Burial of an interfacial nitrogen peak during reoxidation

Result

An oxide of thickness x₀ on silicon carries a sheet of immobile nitrogen at its interface. After reoxidation for a time t, the sheet is separated from the silicon by new oxide of thickness

d = [−P + √(P² + 4Bt)]/2, with P = A + 2x₀, (1)

and its depth below the outer surface remains x₀. The constants of the nitrided stack are

B = 2DC*/N, A = A₀ + 2ℓ, A₀ = 2D(1/h + 1/k), ℓ = Dr. (2)

Here D is the diffusivity of the oxidant in the oxide, C* its concentration in oxide at equilibrium with the gas, and N the number of oxidant molecules consumed per unit volume of new oxide. The coefficient h describes transfer from the gas, k describes the reaction at the silicon, and r is the transfer resistance of the sheet. The nitrogen thus increases A by 2ℓ and leaves B unchanged; ℓ is the thickness of plain oxide that has the same resistance as the sheet.

Premises

The stack is planar and is held at constant temperature and oxidant pressure. The oxidant flux F is quasi-steady, meaning that it is the same at every depth, and it obeys Fick's law with the same D in old and new oxide. The flux entering from the gas is h times the deficit of the surface concentration below C*. All new oxide forms at the silicon, where the flux is k times the local concentration. The nitrogen sheet has zero thickness, is fixed in the oxide network, and causes a concentration drop rF. The coefficients h, k and r are constant from t = 0, and the old oxide neither evaporates nor changes density.

Proof

The concentration falls by F/h at the outer surface, by Fx₀/D across the old oxide, by rF at the sheet and by Fd/D across the new oxide, leaving F/k at the silicon. These terms add up to C*, so

F = C*/(1/h + 1/k + r + x₀/D + d/D).

The new oxide grows at the rate F/N. Multiplying numerator and denominator by 2D gives ∂d/∂t = B/(P + 2d), and integration from d = 0 at t = 0 gives

d² + Pd = Bt. (3)

Equation (1) is the non-negative root. No material is added or removed above the sheet, so the old oxide is lifted as a whole and the sheet stays at depth x₀.

Data for the inverse problem

An oxide grown in N₂O to x₀ = 10 nm is reoxidised in steam, and its nitrogen peak is modelled as the sheet. The following depth-profile readings are made for the exercise and rounded to whole nanometres. The reading y is the distance from the peak to the silicon, and z is the depth of the peak below the outer surface.

t = 300 s: y = 38 nm, z = 11 nm
t = 600 s: y = 68 nm, z = 8 nm
t = 1200 s: y = 130 nm, z = 10 nm
t = 2400 s: y = 225 nm, z = 12 nm
t = 4800 s: y = 384 nm, z = 9 nm

A nitrogen-free control oxide, taken to have the same x₀, D, C*, N, h and k, gains y₀ = 213 nm in t₀ = 1200 s. All readings have independent errors of zero mean and standard deviation σ = 2 nm, rounding included. The times and x₀ are taken as free of error. The unknowns are A, B and ℓ.

Inversion

Equation (3) can be written Bt/d = P + d, so two readings i and j give

B = (yⱼ − yᵢ)/(tⱼ/yⱼ − tᵢ/yᵢ), P = Btᵢ/yᵢ − yᵢ. (4)

The third and fifth readings yield B = 77.7 nm²/s and P = 587 nm. These values start the minimisation of χ² = Σeᵢ²/σ², where eᵢ = yᵢ − dᵢ, dᵢ is the value of (1) at tᵢ, and sums run over the five times. Define

gᵢ = dᵢ/(P + 2dᵢ), W = Σgᵢ², m = Σgᵢ²dᵢ/W, S = Σgᵢ²(dᵢ − m)². (5)

The linearised least-squares correction, proved below, is

δB = Bβ, δP = (P + m)β − u,
with β = Σgᵢ(dᵢ − m)eᵢ/S and u = Σgᵢeᵢ/W. (6)

Four successive corrections give P = 631 nm and B = 81.1 nm²/s. The fitted distances are 36.4, 69.4, 128.1, 226.8 and 383.5 nm, with χ² = 2.9 for three degrees of freedom. At this solution W = 0.151, m = 280 nm and S = 1930 nm².

The control obeys (3) with P replaced by P₀ = A₀ + 2x₀. Hence

P₀ = Bt₀/y₀ − y₀ = 244 nm, ℓ = (P − P₀)/2. (7)

Standard errors

To first order in the reading errors, with g₀ = y₀/(P₀ + 2y₀) and with v = B/P the initial burial rate,

σ(B)/B = σ/√S,
σ(A) = σ(P) = σ√[1/W + (P + m)²/S],
σ(v)/v = (σ/P)√(1/W + m²/S),
σ(ℓ) = (σ/2)√[1/W + 1/g₀² + (P + m − P₀ − y₀)²/S]. (8)

The inferred parameters of the model are therefore

A = 611 ± 42 nm,
B = 81.1 ± 3.7 nm²/s,
v = 0.1284 ± 0.0028 nm/s,
ℓ = 194 ± 11 nm.

The length ℓ exceeds ten times its standard error, so within the model the readings require a sheet with nonzero resistance.

The plot below shows the five readings and the fitted curve (1), with P = 631 nm and B = 81.1 nm²/s, together with the control curve, which has the same B and passes through its single reading for P₀ = 244 nm. The nitrided stack lags behind the control because the sheet adds 2ℓ to P. The earliest readings lie close to the tangent vt and so fix mainly the ratio B/P; the bending away from it at later times determines B and P separately.

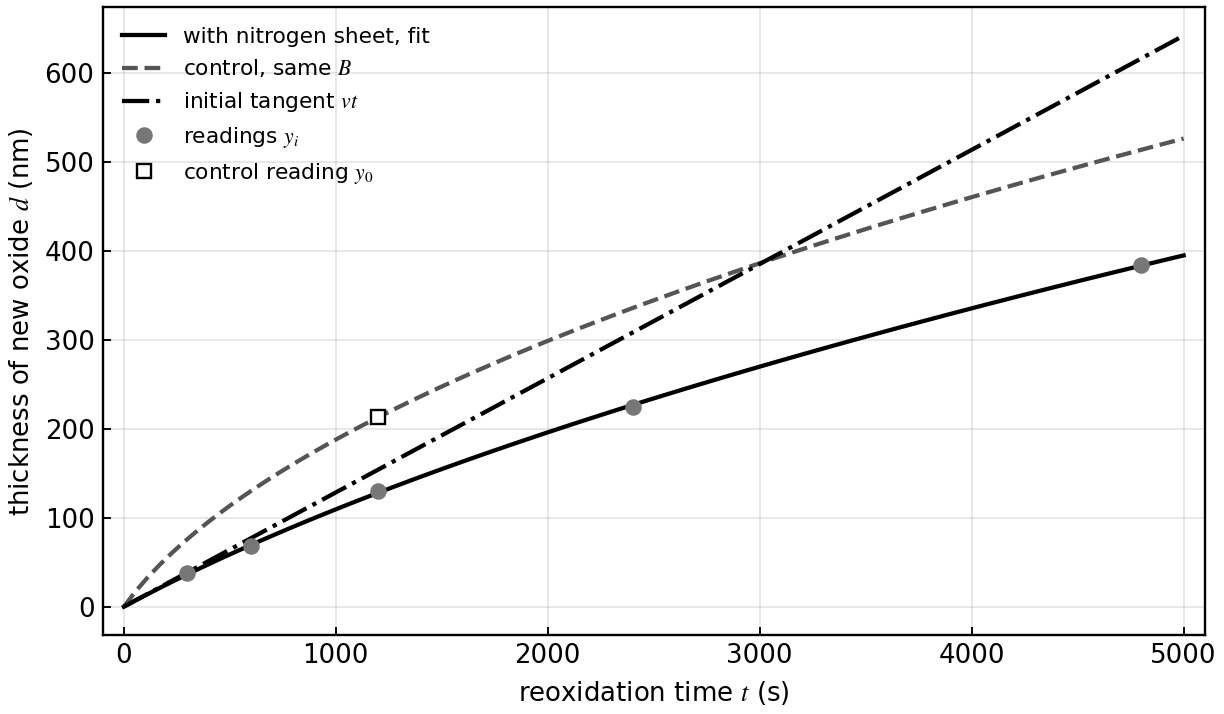

Proof of the correction and the errors

Varying (3) at fixed t gives (P + 2d)δd = tδB − dδP. Put t = d(P + d)/B, β = δB/B and u = (P + m)β − δP. Then

δd = g[u + (d − m)β], with g = d/(P + 2d). (9)

By the definition of m, Σgᵢ²(dᵢ − m) = 0. The two vectors with components gᵢ and gᵢ(dᵢ − m) are therefore orthogonal, and their squared lengths are W and S. Minimising Σ(eᵢ − δdᵢ)² amounts to projecting the eᵢ on these vectors, which gives (6).

If the eᵢ now stand for the reading errors, (6) gives the resulting errors of the parameters. Independence of the readings makes the variance of β equal to σ²/S and that of u equal to σ²/W, and orthogonality makes their covariance zero. The first three lines of (8) follow from δB/B = β, δA = δP = (P + m)β − u and δv/v = (u − mβ)/P.

An error e₀ in the control reading enters (7) as δP₀ = (P₀ + y₀)β − e₀/g₀. Thus

2δℓ = (P + m − P₀ − y₀)β − u + e₀/g₀.

The three terms are uncorrelated, and adding their variances gives the last line of (8).

Consequences

The covariance of A and B is Bσ²(P + m)/S, so their correlation coefficient is

ρ = (P + m)/√[(P + m)² + S/W] = 0.992.

Their errors largely cancel in an interpolated burial distance, whose standard error is σg√[1/W + (d − m)²/S] by (9). At t = 1800 s the result is d = 179.9 ± 1.2 nm, an error smaller than that of one reading.

Restricting the sums in (5) to the three shortest times, at the same P and B, raises the first-order value of σ(B)/B from 4.6 % to 34 %.

The depth readings test the position of the sheet. Fitting z = x₀ + fd by least squares gives f = Σdᵢ(zᵢ − x₀)/Σdᵢ², with standard error σ/√(Σdᵢ²). The result, f = -0.01 % ± 0.43 %, agrees with the constant depth, f = 0.

Errors common to all readings

A misplaced silicon boundary adds the same offset to each of the five yᵢ. For an assumed offset of 1 nm, (6) shifts B by −1.9 % and A by −22 nm.

A wrong depth scale multiplies every y, including that of the control, by a factor λ. Equation (3) is preserved when d, P and B are replaced by λd, λP and λ²B. The fit then returns λP, λ²B and λℓ, so the shape of the curve cannot reveal this error.

An error δx₀ in the initial thickness common to both oxides changes A = P − 2x₀ by −2δx₀. It leaves P and B unchanged, because x₀ does not enter their determination from (4) to (6). If the gain y₀ is measured independently of x₀, then by (7) ℓ is also unchanged.